# Appendix: Derivative of Löwdin-orthogonalised Hubbard projectors

**Conventions.** Atomic orbitals $\varphi_i$ are linearly independent and move rigidly with their atoms. Their overlap matrix $O_{ij}=\langle\varphi_i|\varphi_j\rangle$ is Hermitian and positive definite. $O^{1/2}$ denotes its positive definite square root, and $A=O^{-1/2}$ the inverse of that root. A prime is the derivative with respect to one real atomic coordinate $\lambda$, on which the $\varphi_i$ depend smoothly. The Kohn–Sham states $\psi_\nu$ have occupations $f_\nu$.

The DFT+U energy is taken in the form

$$E_U=\frac U2\sum_\sigma \mathrm{Tr}\left[n^\sigma-n^\sigma n^\sigma\right],$$

where the trace runs over the orbitals that carry $U$, and $U$ does not depend on $\lambda$. The total energy is stationary with respect to the $\psi_\nu$ at fixed $f_\nu$. Their basis set and their orthonormality condition do not depend on $\lambda$. By the Hellmann–Feynman theorem the force then follows from differentiating at fixed $\psi_\nu$, and the Hubbard contribution to it is $-E_U'$ at fixed $\psi_\nu$.

## Problem 1. Where the overlap enters

Define $\tilde\varphi_i=\sum_j A_{ji}\varphi_j$. Show that these orbitals are orthonormal, and find the derivative of their projections on a fixed state $\psi$.

**Solution.** Since $A$ is Hermitian,

$$\langle\tilde\varphi_i|\tilde\varphi_k\rangle=\sum_{jl}A_{ij}O_{jl}A_{lk}=(AOA)_{ik}=\delta_{ik}.$$

Collect the projections in the vectors $p_i=\langle\varphi_i|\psi\rangle$ and $q_i=\langle\tilde\varphi_i|\psi\rangle$. The definition gives $q=Ap$, and therefore

$$q'=A'p+Ap',\qquad p_i'=\langle\varphi_i'|\psi\rangle .$$

The second term contains the displacement of the orbitals themselves. The first contains the change of the orthogonalisation. The matrix $A$ depends on all overlaps in the set, so a projector centred on one atom can change when a different atom moves. What remains to be found is $A'$.

## Problem 2. The Lyapunov equation

Express $A'$ through $O'$ without assuming that $O$ and $O'$ commute.

**Solution.** Differentiate $AA=O^{-1}$. From $(O^{-1}O)'=0$ one has $(O^{-1})'=-O^{-1}O'O^{-1}$, so

$$A'A+AA'=-O^{-1}O'O^{-1}.$$

This is a Lyapunov equation for $A'$. Let $Ov_i=z_iv_i$ with orthonormal $v_i$ and $z_i>0$, and write $(M)_{ij}=v_i^\dagger Mv_j$ for any matrix $M$. Because $Av_i=z_i^{-1/2}v_i$, the $ij$ element of the equation is

$$(A')_{ij}\left(\frac1{\sqrt{z_i}}+\frac1{\sqrt{z_j}}\right)=-\frac{(O')_{ij}}{z_iz_j}.$$

The bracket equals $(\sqrt{z_i}+\sqrt{z_j})/\sqrt{z_iz_j}$. Dividing by it gives

$$\boxed{(A')_{ij}=-\frac{(O')_{ij}}{\sqrt{z_iz_j}\left(\sqrt{z_i}+\sqrt{z_j}\right)}}$$

In the orbital basis, $A'=\sum_{ij}v_i\,(A')_{ij}\,v_j^\dagger$.

Here $(O')_{ij}$ is the derivative matrix transformed with the eigenvectors at the current geometry. The eigenvectors are not differentiated. The denominator is positive for every pair, so the solution is unique and degenerate eigenvalues need no separate treatment. The same positivity makes the linear map $Y\mapsto YA+AY$ invertible, and the implicit function theorem then guarantees that $A$ is differentiable, as was assumed in the first step.

## Problem 3. A check with two orbitals

Take $O(\lambda)=\mathrm{diag}(z_1,z_2)+\lambda G$ with a real symmetric matrix $G$. Obtain the off-diagonal element of $A'$ at $\lambda=0$ from a closed form of $A$, without the Lyapunov equation. Compare it with the shortcut $-\tfrac12O^{-3/2}O'$.

**Solution.** Let $\delta=\sqrt{\det O}$ and $\tau=\sqrt{\mathrm{Tr}\,O+2\delta}$. The Cayley–Hamilton theorem gives $O^2=(\mathrm{Tr}\,O)\,O-\delta^2$, hence

$$(O+\delta)^2=O^2+2\delta O+\delta^2=\tau^2O .$$

The matrix $(O+\delta)/\tau$ is positive definite, so it is $O^{1/2}$. Its determinant is $\delta$. Inverting the two-by-two matrix yields

$$A_{12}=-\frac{O_{12}}{\delta\tau}=-\frac{\lambda G_{12}}{\delta\tau}.$$

The numerator vanishes at $\lambda=0$, so the derivatives of $\delta$ and $\tau$ do not contribute there. With $\delta=\sqrt{z_1z_2}$ and $\tau=\sqrt{z_1}+\sqrt{z_2}$ at that point,

$$A_{12}'=-\frac{G_{12}}{\sqrt{z_1z_2}\left(\sqrt{z_1}+\sqrt{z_2}\right)},$$

in agreement with Problem 2.

The shortcut would give $-\tfrac12z_1^{-3/2}G_{12}$ for the element 12 and $-\tfrac12z_2^{-3/2}G_{12}$ for the element 21. For $z_1\neq z_2$ and $G_{12}\neq0$ these differ, although $A'$ must be symmetric. If $O$ and $O'$ commute, $(O')_{ij}$ vanishes between different eigenvalues, and the boxed formula reduces to the shortcut.

## Problem 4. Occupations at fixed wavefunctions

Let $n_{ij}=\sum_\nu f_\nu\langle\tilde\varphi_i|\psi_\nu\rangle\langle\psi_\nu|\tilde\varphi_j\rangle$ for one spin channel. Suppose that at the geometry considered the occupied $\psi_\nu$ lie in the span of the orbitals $\varphi_i$. Find $n'$.

**Solution.** Write $\psi=\sum_jc_j\varphi_j$ at this geometry. Then $p=Oc$, so $c=O^{-1}p=Aq$. With $D_{ij}=\langle\varphi_i'|\varphi_j\rangle$ the derivative of the bare projections is $p'=Dc=DAq$. Inserting this and $p=O^{1/2}q$ into Problem 1 gives

$$q'=Kq,\qquad K=A'O^{1/2}+ADA .$$

Multiplying the Lyapunov equation by $O^{1/2}$ from both sides gives

$$O^{1/2}A'+A'O^{1/2}=-AO'A .$$

The product rule for the overlap gives $D+D^\dagger=O'$. Together,

$$K+K^\dagger=A'O^{1/2}+O^{1/2}A'+AO'A=0 .$$

Thus $K$ is anti-Hermitian. Since $n=\sum_\nu f_\nu q_\nu q_\nu^\dagger$,

$$n'=Kn+nK^\dagger=Kn-nK .$$

Two consequences follow. The trace over the whole orbital set is stationary, so charge is transferred between the projectors without a change of the sum. If $n$ is a multiple of the unit matrix, as when all states of the span are filled, then $n'=0$.

## Problem 5. One d and one p orbital

Let a normalised real orbital $d$ sit on nickel and a normalised real orbital $p$ on oxygen, at distance $R$ along their common axis. Their overlap is $s(R)$ with $|s|<1$. Find $K_{dp}$ when the oxygen atom moves outward along the axis, and when the nickel atom moves in the same direction.

**Solution.** In the order $(d,p)$ the overlap matrix has unit diagonal and off-diagonal element $s$. Its eigenvectors are $(1,\pm1)/\sqrt2$ with $z_\pm=1\pm s$.

*Oxygen moves.* In the eigenbasis $O'$ is diagonal with elements $\pm s'$, where $s'=ds/dR$. The boxed formula gives

$$(A')_{\pm\pm}=\mp\frac{s'}{2(1\pm s)^{3/2}} .$$

Multiplying by $\sqrt{z_\pm}$ and returning to the orbital basis,

$$(A'O^{1/2})_{dp}=\frac12\left[-\frac{s'}{2(1+s)}-\frac{s'}{2(1-s)}\right]=-\frac{s'}{2(1-s^2)} .$$

For the second part of $K$, the nickel orbital is at rest, and $\langle p'|p\rangle=0$ because $p$ is real and normalised. The one nonzero element of $D$ is therefore $D_{pd}=s'$, and $(ADA)_{dp}=A_{dp}^2\,s'$. The elements of $A$ obey

$$A_{dd}^2+A_{dp}^2=\frac1{1-s^2},\qquad A_{dd}^2-A_{dp}^2=\frac1{\sqrt{1-s^2}},$$

the first from $AA=O^{-1}$ and the second from $\det A$. Half their difference is $A_{dp}^2$. Adding the two parts,

$$K_{dp}=-\frac{s'}{2\sqrt{1-s^2}} .$$

*Nickel moves.* The distance now shrinks, so the first part changes sign. The nonzero element of $D$ is $D_{dp}=-s'$, which contributes $-A_{dd}^2\,s'$. The sum is

$$\frac{s'}{2(1-s^2)}-\frac{s'}2\left[\frac1{1-s^2}+\frac1{\sqrt{1-s^2}}\right]=-\frac{s'}{2\sqrt{1-s^2}},$$

the same value as before.

## Problem 6. The Hubbard force on the ligand

Let $U$ act on the $d$ orbital alone, and let the occupied states lie in the span of the pair. Find the Hubbard force on oxygen along the outward axis, and state when it vanishes.

**Solution.** $K$ is real and antisymmetric, so the diagonal element of $Kn-nK$ is

$$n_{dd}'=K_{dp}(n_{pd}+n_{dp})=-\frac{s'}{\sqrt{1-s^2}}\,\mathrm{Re}\,n_{dp} .$$

With $E_U=\tfrac U2\sum_\sigma n_{dd}^\sigma(1-n_{dd}^\sigma)$ the force is

$$\boxed{F_{\mathrm O}=-E_U'=\frac U2\,\frac{s'}{\sqrt{1-s^2}}\sum_\sigma\left(1-2n_{dd}^\sigma\right)\mathrm{Re}\,n_{dp}^\sigma}$$

Reversing the sign of one orbital reverses both $s'$ and $n_{dp}$, so the force does not depend on the choice of phase.

An atom without a $U$ of its own can thus feel a Hubbard force, but overlap by itself does not guarantee one. A spin channel contributes nothing if $n_{dd}=\tfrac12$ or $\mathrm{Re}\,n_{dp}=0$, and the whole force vanishes if $s'=0$. Symmetry can also remove it. Consider an oxygen atom in a larger structure, and a reflection through the plane that contains this atom and is normal to the axis. If the reflection, combined with an exchange of spins where needed, leaves the structure and the occupied states unchanged, then $E_U$ at fixed $\psi_\nu$ is even in the axial displacement, and its derivative is zero.

By Problem 5 the Hubbard contribution on nickel equals that on oxygen in size and direction. The two do not cancel, because the wavefunctions stay in place while the atoms move. For an isolated system, the contributions of all energy terms together do sum to zero over the atoms: a common shift of atoms and wavefunctions leaves the total energy unchanged, and stationarity removes the part due to the wavefunctions.

## Problem 7. Ni 3d and O 2p in NiO

Evaluate the force for a single Ni–O pair at the nearest-neighbour distance of NiO. Determine what the force becomes if $A$ is held fixed in the differentiation.

**Data and model.** The compiled lattice constant of the cubic cell is 4.171 Å (Peitao Liu 2019). In the rock-salt structure the Ni–O distance is half of it, $R=$ 2.086 Å.

The rest is a model with assumed parameters. One $3d_{z^2}$ and one $2p_z$ orbital are kept, with $z$ along the bond and phases chosen so that $s>0$. The overlap follows an assumed power law $s=s_r(R_r/R)^4$ with $s_r=$ 0.1 at $R_r=$ 2.0 Å. The Hubbard parameter is assumed to be $U=$ 5 eV. In one spin channel both states of the pair are assumed filled. In the other, one state is assumed filled,

$$\psi=\sqrt{n}\,\tilde\varphi_d+\sqrt{1-n}\,\tilde\varphi_p,$$

with an assumed $d$ occupation $n=$ 0.2.

**Solution.** The filled channel has a unit occupation matrix and gives no force. In the other channel $n_{dp}=\sqrt{n(1-n)}$. The power law gives $s'=-4s/R$. The steps are as follows.

| Quantity | Value | Unit |
|---|---|---|
| $s$ | 0.0846 | – |
| $s'$ | −0.162 | Å⁻¹ |
| $z_+$ | 1.08 | – |
| $z_-$ | 0.915 | – |
| $(A')_{++}$ | 0.0718 | Å⁻¹ |
| $(A')_{--}$ | −0.0926 | Å⁻¹ |
| $n_{dp}$ | 0.400 | – |
| $n_{dd}'$ | 0.0651 | Å⁻¹ |

The Hubbard force on oxygen is

$$F_{\mathrm O}=-\frac U2(1-2n)\,n_{dd}' ,$$

which is −0.0977 eV/Å. The negative sign means that this contribution pulls oxygen towards nickel.

If $A$ is held fixed, the term $ADA$ alone remains in $K$, and in each spin channel

$$\left.n_{dd}'\right|_A=2s'\left(A_{dp}A_{dd}\,n_{dd}+A_{dp}^2\,n_{dp}\right).$$

The partly filled channel, with $n_{dd}=n$, then gives a force of −0.00379 eV/Å. In the filled channel $n_{dd}=1$ and $n_{dp}=0$. Since $ADA$ by itself is not anti-Hermitian, this channel now contributes as well, with $U s'A_{dp}A_{dd}=$ 0.0346 eV/Å. The sum is 0.0308 eV/Å. In this model, leaving out the derivative of $O^{-1/2}$ therefore reverses the sign of the Hubbard force on the ligand.

The Hubbard force on oxygen, with and without the derivative of $A$, is plotted against the $d$ occupation $n$ of the partly filled channel, with $R=$ 2.086 Å, $s=$ 0.0846 and $U=$ 5 eV held fixed and the other channel filled. The full force changes sign at $n=\tfrac12$, whereas the force at fixed $A$ stays positive throughout, so the two have opposite signs for $0<n<\tfrac12$. At $n=0$ and $n=1$ the full force vanishes, but fixing $A$ leaves a spurious outward force.

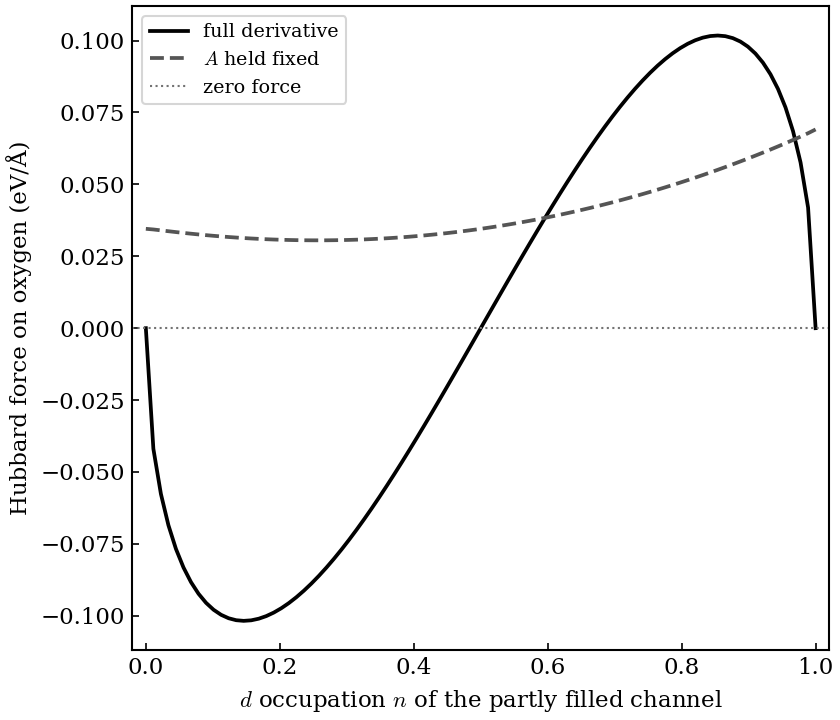

